# Confinement or a fixed offset: testing the barrier shift in a silicon film

An undoped silicon film between two gates holds fewer electrons at its barrier than classical statistics predicts, as if the barrier were higher. Confinement across the film could cause this, and so could a fixed energy offset, for instance from the gate's work function. The two explanations are compared here for 300 K, using a model with hard walls, a flat potential and Boltzmann occupation.

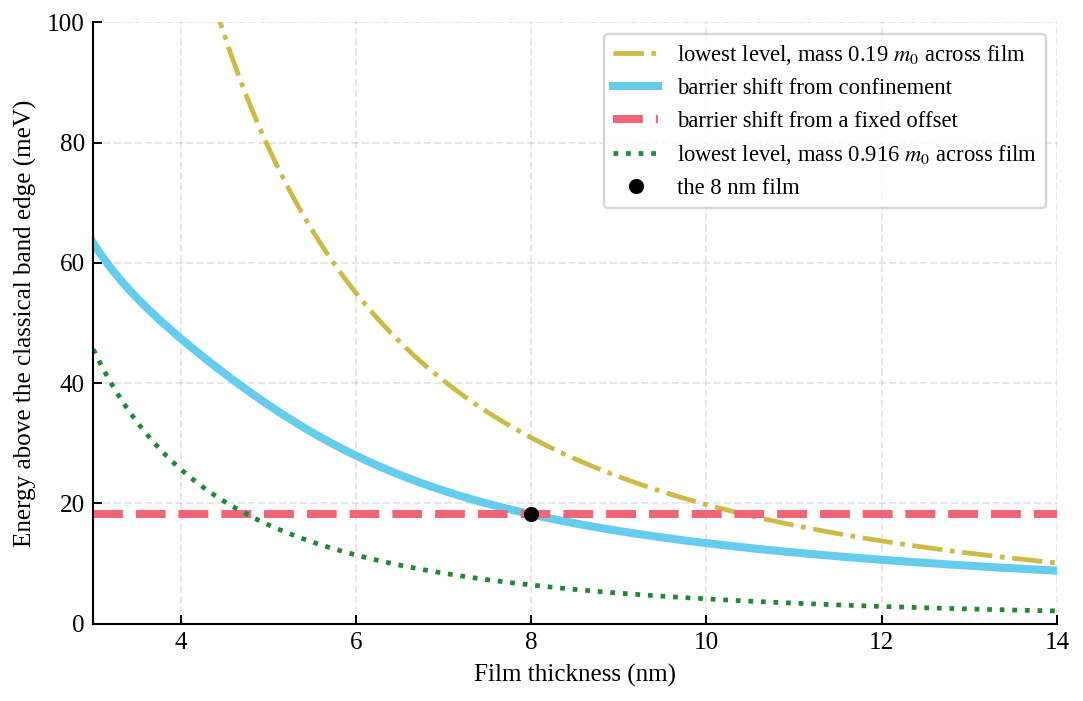

**Start with the levels.** A wave that vanishes at both walls has its lowest energy at

$$E_1=\frac{\pi^2\hbar^2}{2mt^2},$$

where $t$ is the thickness and $m$ the mass across the film. Silicon has six conduction valleys. In this orientation two of them present the heavy mass (green dotted curve) and four the light mass (yellow dash-dotted curve). Doubling $t$ divides either level by four, as the yellow curve shows between 7 and 14 nm.

**Then fill them.** Over the same interval the blue curve falls only from about 22 to 9 meV, a factor of roughly 2.5. It follows the electron count, which includes all the levels. Relative to the classical count, one valley holds

$$f=\frac{\lambda}{t}\sum_{k\ge1}e^{-k^2E_1/kT},\qquad \lambda=\frac{h}{\sqrt{2\pi mkT}}.$$

When the film is not much thinner than $\lambda$, the sum is close to $t/\lambda-\tfrac12$, so

$$f\approx1-\frac{\lambda}{2t}.$$

The walls therefore remove a fixed thickness $\lambda/2$ from the film, however thick it is. With $\lambda=4.5$ nm for the heavy mass and 9.9 nm for the light one, the average over the valleys is

$$\frac12\cdot\frac{4.5+2(9.9)}{3}\approx4\ \text{nm}.$$

An 8 nm film thus holds electrons like a classical film of half its thickness. Half the density corresponds to a shift of $kT\ln2$, with $kT=25.85$ meV. Compare that with the height of the black point.

**Now make the film thin.** Towards the left edge the light valleys lie so high that they are almost empty. The heavy valleys, one third of the total, carry nearly all the electrons, and the blue curve stops following the steep yellow one. At 3 nm the remaining density factor is

$$\frac13\cdot\frac{4.5}{3}\,e^{-E_1/kT}=\frac12\,e^{-E_1/kT}.$$

The blue curve should therefore end about $kT\ln2$ above the green one, and the left edge of the figure confirms it.

**Why one film cannot decide.** The red dashed line is flat because a fixed offset does not depend on thickness. Its height was chosen to match the confinement result at 8 nm, so the crossing there favours neither explanation. The evidence has to come from how the two thick lines separate.

**The measurement.** Make long, large-area double-gate devices with films of 5, 8 and 12 nm and identical gate stacks. Long channels keep the source and drain fields away from most of the film. At low electron density the potential in the film then follows the gate almost one to one, so a shift in meV appears as the same number of mV in gate voltage.

1. Measure the gate-to-channel capacitance and integrate it to obtain the mobile charge per area.
2. Divide by the film thickness, because the classical charge per area is itself proportional to $t$.
3. For each film, find the gate voltage that gives the same small value of this quotient, well below threshold.
4. Subtract the voltage found for the 8 nm film. This removes any offset common to all devices.

A fixed offset predicts zero for both differences. Confinement predicts about $36-18=+18$ mV for the 5 nm film. For the 12 nm film the sign reverses, and the gap between the blue and red lines at that thickness gives the size. It also sets the precision needed: the averaged voltage for each thickness must be known to well within that gap.

Charge is a better observable than current here. If the mobility in the 5 nm film were half that in the 8 nm film, the current would also halve, and restoring it would take $kT\ln2$ in gate voltage, or 18 mV. A current measurement alone could then mistake poorer transport for confinement.